\section*{Comments on the decay of a step under a rough pad}

\paragraph{``The step obeys a logarithmic law.''}
Raised surfaces cover the area fraction $\rho$ of a film, and they stand a height $h$ above the rest. A rough pad presses on the film with nominal pressure $p$ and slides at speed $v$. With the decay length $s$ of the pad's summit heights and the Preston coefficient $K$, the law is
\begin{equation}
\rho\,\frac{h}{s}+\ln\!\left(1-e^{-h/s}\right)=C-\frac{Kpv\,t}{s}.
\label{law}
\end{equation}
The constant $C$ is the value of the left side at $t=0$, where $h=h_0>0$. The comments below derive this law from five premises.

\emph{Film.} One material is exposed everywhere. The raised lines have vertical sidewalls and flat tops, and the spaces between them have flat floors. The fraction $\rho$, with $0<\rho<1$, therefore stays fixed while $h$ changes.

\emph{Pad.} The pad is hard in this sense: its reference plane stays flat and parallel to the film, and all deformation takes place at the summits. There are $N$ summits per unit area. Their heights $z$ above the reference plane, counted towards the film, have the probability density $s^{-1}e^{-z/s}$ for $z\ge 0$ and zero for $z<0$. The summits do not wear, and each deforms independently of the others.

\emph{Contact.} A summit touches either a top or a floor, and contacts at line edges are left out. Sliding brings the same height distribution over tops and floors.

\emph{Load.} The summits carry the whole load, and $p$, the load divided by the total film area, is held constant. The pad takes up its equilibrium position at each value of $h$.

\emph{Removal.} The local thickness loss per unit time is $K$ times local pressure times $v$, with the same $K$ and $v$ on tops and floors.

\paragraph{``The contact pressure falls exponentially with separation.''}
Let $d\ge 0$ be the distance from the reference plane to a flat part of the film. A summit of height $z>d$ is compressed by $u=z-d$ and pushes back with a force $f(u)$. A summit with $z<d$ carries nothing. The mean pressure on that part of the film is the number of summits per area times the mean force:
\begin{equation}
P(d)=N\int_d^\infty f(z-d)\,\frac{e^{-z/s}}{s}\,dz .
\end{equation}
Substitute $z=d+u$. The lower limit becomes $u=0$, and the exponential splits into two factors:
\begin{equation}
P(d)=P_0\,e^{-d/s},\qquad
P_0=N\int_0^\infty f(u)\,\frac{e^{-u/s}}{s}\,du .
\label{pressure}
\end{equation}
The separation has left the integral altogether. The exponential dependence thus comes from the height distribution, and the force law enters through the constant $P_0$, provided that the integral converges.

For elastic spherical summits of radius $R$ and contact modulus $E^*$, Hertz's law for small compression is $f=\tfrac43E^*R^{1/2}u^{3/2}$. The integral is then a gamma function:
\begin{equation}
P_0=\tfrac43NE^*R^{1/2}s^{3/2}\,\Gamma\!\left(\tfrac52\right)
=\sqrt{\pi}\,NE^*R^{1/2}s^{3/2},
\label{hertz}
\end{equation}
because $\Gamma(\tfrac52)=\tfrac34\sqrt\pi$.

The condition $d\ge0$ matters. For $d<0$ the integral over heights would start at $z=0$, hence at $u=-d>0$, and the factorisation in \eqref{pressure} would fail. A later comment turns this condition into one on the applied pressure.

\paragraph{``Hence the pressure ratio is $e^{h/s}$.''}
Let $d$ now be the separation at the tops. The floors lie farther from the same reference plane by $h$, so their separation is $d+h$. This is where the hard pad enters: a plane that sagged into the spaces would make the difference smaller than $h$. From \eqref{pressure},
\begin{equation}
p_{\rm up}=P_0e^{-d/s},\qquad
p_{\rm down}=P_0e^{-(d+h)/s},\qquad
\frac{p_{\rm up}}{p_{\rm down}}=e^{h/s}.
\label{ratio}
\end{equation}
Both $P_0$ and $d$ cancel. The ratio depends neither on the applied load nor on the summit stiffness.

Each pressure here is a force divided by the area on which that force acts. Thus $p_{\rm up}$ is the force on the tops divided by the area of the tops, and not by the total area. The next step depends on this convention.

\paragraph{``Load balance fixes both pressures.''}
The ratio supplies one equation for two unknowns. The second is the balance of forces. Per unit of total area, the tops carry $\rho p_{\rm up}$ and the floors carry $(1-\rho)p_{\rm down}$, so
\begin{equation}
\rho\,p_{\rm up}+(1-\rho)\,p_{\rm down}=p .
\label{balance}
\end{equation}
Write $x=h/s$, insert $p_{\rm down}=p_{\rm up}e^{-x}$ and solve:
\begin{equation}
p_{\rm up}=\frac{p}{D(x)},\qquad
p_{\rm down}=\frac{p\,e^{-x}}{D(x)},\qquad
D(x)=\rho+(1-\rho)e^{-x}.
\label{pressures}
\end{equation}
Two limits check the result. At $x=0$ one has $D=1$, and both pressures equal $p$. As $x\to\infty$, $D\to\rho$: the tops carry the whole load at pressure $p/\rho$, and the pressure on the floors tends to zero.

\paragraph{``The pad rides on its summits throughout.''}
Equation \eqref{pressure} was derived for $d\ge0$, and this has to hold for the whole polish. From $p_{\rm up}=P_0e^{-d/s}$,
\begin{equation}
d=s\ln\frac{P_0}{p_{\rm up}}=s\ln\frac{P_0D(x)}{p}.
\end{equation}
Since $D(x)>\rho$ for every finite $x$, the condition
\begin{equation}
p\le\rho P_0
\label{valid}
\end{equation}
is sufficient for $d>0$ at any step height. Moreover, $D$ grows as $x$ falls. The separation at the tops therefore increases while the step decays, and a polish that starts with $d\ge0$ keeps it. The floors are farther away than the tops and need no separate condition.

\paragraph{``The step shrinks at the difference of two Preston rates.''}
Let $a_{\rm up}(t)$ and $a_{\rm down}(t)$ be the thicknesses removed from tops and floors since $t=0$. Removal from the tops lowers the step, and removal from the floors raises it:
\begin{equation}
h=h_0-a_{\rm up}+a_{\rm down}.
\label{geometry}
\end{equation}
At one point of the film the pressure fluctuates as summits pass. Preston's law is linear in pressure, so at constant $v$ the mean removal rate is $Kv$ times the mean pressure. The averaging time is taken long enough to include many summits and short enough that $h$ hardly changes. Then
\begin{equation}
\dot a_{\rm up}=Kv\,p_{\rm up},\qquad
\dot a_{\rm down}=Kv\,p_{\rm down}.
\end{equation}
Differentiate \eqref{geometry} and insert \eqref{pressures}:
\begin{equation}
\frac{dh}{dt}=-Kv\,(p_{\rm up}-p_{\rm down})
=-Kpv\,\frac{1-e^{-h/s}}{\rho+(1-\rho)e^{-h/s}} .
\label{ode}
\end{equation}
With the scaled time $\tau=Kpvt/s$ this becomes
\begin{equation}
\frac{dx}{d\tau}=-g(x),\qquad
g(x)=\frac{1-e^{-x}}{\rho+(1-\rho)e^{-x}} .
\label{scaled}
\end{equation}

\paragraph{``Integration gives the result.''}
For $x>0$ the function $g$ is positive, so one may divide by it and separate the variables. The integrand $1/g$ needs one rearrangement. Its numerator can be written as
\begin{equation}
\rho+(1-\rho)e^{-x}=\rho\,(1-e^{-x})+e^{-x},
\end{equation}
and therefore
\begin{equation}
\frac1{g(x)}=\rho+\frac{e^{-x}}{1-e^{-x}} .
\label{split}
\end{equation}
In the second term the numerator is the derivative of the denominator, so its integral is a logarithm. An antiderivative of $1/g$ is
\begin{equation}
G(x)=\rho x+\ln(1-e^{-x}),
\label{G}
\end{equation}
where the argument of the logarithm is positive for $x>0$. Equation \eqref{scaled} says $dG/d\tau=-1$. Hence $G(x)=G(x_0)-\tau$ with $x_0=h_0/s$, which is \eqref{law} with $C=G(x_0)$.

Solved for the time to go from $h_0$ to $h$, the law is explicit:
\begin{equation}
t=\frac{1}{Kpv}\left[\rho\,(h_0-h)+s\ln\frac{1-e^{-h_0/s}}{1-e^{-h/s}}\right].
\label{time}
\end{equation}

\paragraph{``The law determines $h$ at every time.''}
The unknown $h$ stands both inside and outside a logarithm, so one must show that \eqref{law} has one solution. The derivative $G'=1/g$ is positive, so $G$ increases strictly. It tends to $-\infty$ as $x\to0$ and to $+\infty$ as $x\to\infty$. It therefore takes each real value once, and each $t\ge0$ belongs to one positive $h$. The step reaches zero at no finite time, since $G\to-\infty$ there requires $\tau\to\infty$.

\paragraph{``What the logarithm measures.''}
The two terms in \eqref{time} have a direct meaning. Multiply \eqref{balance} by $Kv$ and integrate over time:
\begin{equation}
\rho\,a_{\rm up}+(1-\rho)\,a_{\rm down}=Kpv\,t .
\end{equation}
The mean removal thus proceeds at the constant rate $Kpv$, whatever the step. Replace $a_{\rm up}$ by $a_{\rm down}+h_0-h$ from \eqref{geometry}:
\begin{equation}
a_{\rm down}=Kpv\,t-\rho\,(h_0-h).
\end{equation}
Comparison with \eqref{time} gives
\begin{equation}
a_{\rm down}=s\ln\frac{1-e^{-h_0/s}}{1-e^{-h/s}} .
\label{floor}
\end{equation}
The logarithm is the film lost from the floors, in units of $s$. The density $\rho$ does not appear in it. For given $h_0$, $h$ and $s$, the floors lose the same thickness at every line density, although the time taken differs.

\paragraph{``At first the decay is linear.''}
As $x\to\infty$, $g\to1/\rho$, and the step falls at the constant rate $Kpv/\rho$. How large $x$ must be depends on $\rho$. From \eqref{scaled} and \eqref{pressures},
\begin{equation}
g(x)=\frac1\rho\left(1-\frac{e^{-x}}{D(x)}\right)
=\frac1\rho\left(1-\frac{p_{\rm down}}{p}\right),
\qquad
\frac{p_{\rm down}}{p}=\frac{1}{1-\rho+\rho e^{x}} .
\label{shortfall}
\end{equation}
The relative shortfall from the linear rate is $p_{\rm down}/p$. It is small when $\rho e^{x}\gg1$, that is, when $h$ exceeds $s\ln(1/\rho)$ by several $s$. For sparse lines the condition $h\gg s$ must be read with this logarithm in mind.

The accumulated departure from a straight line can also be bounded. Equations \eqref{time} and \eqref{floor} give
\begin{equation}
h=h_0-\frac{Kpv\,t}{\rho}+\frac{a_{\rm down}}{\rho}.
\end{equation}
Since $\ln(1-e^{-x_0})<0$, one has $a_{\rm down}/s<-\ln(1-e^{-x})=\ln(1+w)$ with $w=1/(e^x-1)$. The inequality $\ln(1+w)\le w$ then yields
\begin{equation}
0\le h-\left(h_0-\frac{Kpv\,t}{\rho}\right)\le\frac{s}{\rho\,(e^{h/s}-1)} .
\end{equation}
The step lies on or above the straight line, and the bound is small compared with $s$ as long as $\rho(e^{h/s}-1)\gg1$.

\paragraph{``Where the change of regime lies.''}
Tops and floors carry equal forces when $\rho p_{\rm up}=(1-\rho)p_{\rm down}$. By \eqref{ratio} this happens at
\begin{equation}
h_c=s\ln\frac{1-\rho}{\rho},
\label{cross}
\end{equation}
which is positive for $\rho<\tfrac12$. The same height marks the place where the rate responds most strongly to the step. Differentiating \eqref{scaled} gives
\begin{equation}
g'(x)=\frac{e^{-x}}{D(x)^2}
=\frac{1}{\left[\rho e^{x/2}+(1-\rho)e^{-x/2}\right]^2} .
\end{equation}
The two terms in the bracket have the fixed product $\rho(1-\rho)$. Their sum is smallest when they are equal, which is the condition $e^x=(1-\rho)/\rho$. There $g'$ has its maximum $1/[4\rho(1-\rho)]$. Above $h_c$ the rate levels off towards $1/\rho$; below it the rate falls towards zero.

\paragraph{``At last the decay is exponential.''}
Expand \eqref{scaled} for small $x$. Multiplying numerator and denominator by $e^x$ and writing $y=e^x-1=x+\tfrac12x^2+\dots$ gives
\begin{equation}
g=\frac{y}{1+\rho y}=x+\left(\tfrac12-\rho\right)x^2+\dots
\label{small}
\end{equation}
To first order $dx/d\tau=-x$, so the time constant is $s/(Kpv)$. It does not contain $\rho$: both pressures approach $p$, and their difference approaches $p\,h/s$ at any density.

The linearised equation leaves the prefactor open, and $h_0$ is not the right one when the polish begins outside the range of small $x$. The full law supplies it. Exponentiating $G(x)=G(x_0)-\tau$ gives
\begin{equation}
e^{\rho x}(1-e^{-x})=A\,e^{-\tau},\qquad
A=e^{\rho x_0}(1-e^{-x_0}).
\label{A}
\end{equation}
The left side divided by $x$ tends to 1 as $x\to0$. Hence
\begin{equation}
h\simeq sA\,e^{-Kpvt/s}\qquad(t\to\infty).
\label{late}
\end{equation}
The density survives in $A$, which records the time spent in the earlier regime. The next order of \eqref{A} reads $x+(\rho-\tfrac12)x^2+\dots=Ae^{-\tau}$. For $\rho<\tfrac12$ the step therefore approaches the late exponential from above.

\paragraph{``An example with sparse lines.''}
Take a model film with raised lines of density $\rho=0.1$ and initial step $h_0=500$ nm, polished on a hard pad at $p=20$ kPa and $v=1$ m/s. The assumed model parameters are a decay length $s=100$ nm and a Preston coefficient of 0.1 nm of removal per kPa and per metre of sliding. For the summits, $N=10000$ per mm$^2$, $R=10$ \textmu m and $E^*=300$ MPa are also assumed.

First the validity condition. Equation \eqref{hertz} gives $P_0=532$ kPa, so $\rho P_0=53.2$ kPa. This exceeds $p$, and \eqref{valid} is met.

The mean removal rate is $Kpv=2$ nm/s. At the start $x_0=5$, and \eqref{pressures} gives $p_{\rm up}=189$ kPa and $p_{\rm down}=1.27$ kPa. The step falls at 18.7 nm/s, compared with the limiting linear rate $Kpv/\rho=20$ nm/s.

The forces on tops and floors become equal at $h_c=220$ nm, which \eqref{time} places at $t=19.6$ s. After 60 s, the root of \eqref{law} is $h=62.3$ nm. The late form \eqref{late}, with $A=1.64$, gives 49.3 nm at that time, below the full solution as the expansion requires.

To reduce the step to 10 nm takes
\begin{equation}
t=\frac{s}{Kpv}\left[\rho\,(x_0-x)+\ln\frac{1-e^{-x_0}}{1-e^{-x}}\right]
=142\ \text{s},\qquad x=0.100.
\end{equation}
The linear rate, continued down to zero step, would have needed 25 s. During the polish the floors lose 235 nm by \eqref{floor}, and the tops lose 725 nm by \eqref{geometry}. In this model the sparse lines come down quickly at first, and most of the polishing time goes into the exponential tail below $h_c$.

The full rate of step decay is compared here with its two limits, the constant $Kpv/\rho$ for high steps and $Kpv\,h/s$ for low ones, as functions of the step height at fixed $\rho=0.1$, $s=100$ nm and $Kpv=2$ nm/s. The full rate starts along the low-step line, climbs most steeply at $h_c=220$ nm and then levels off towards the constant.

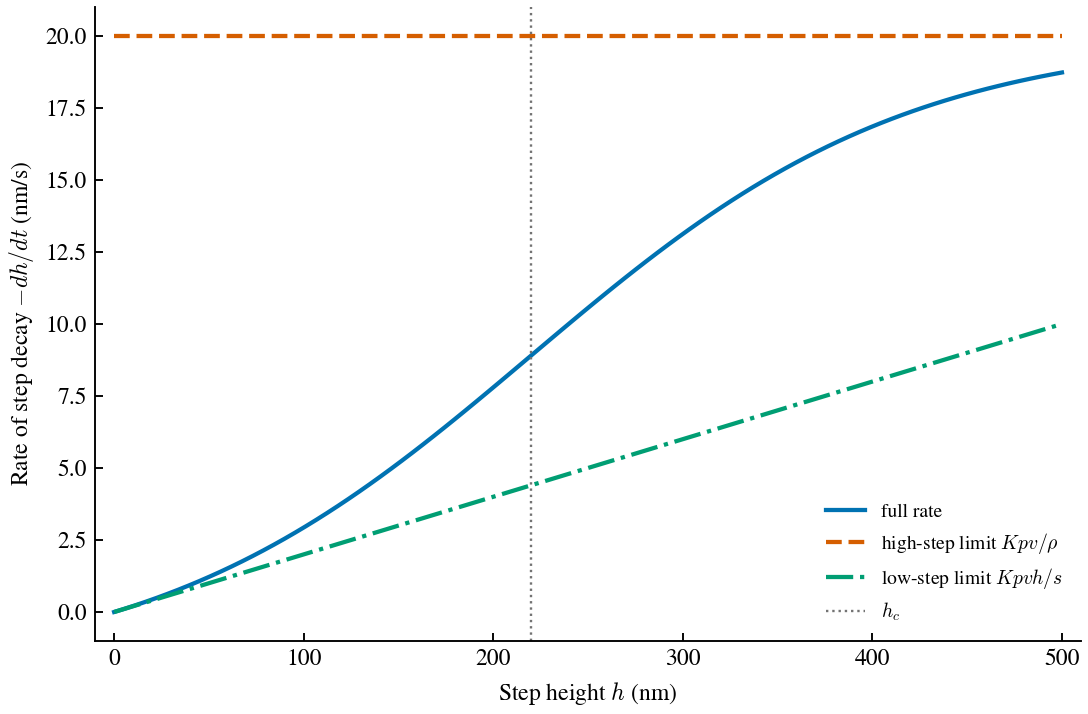

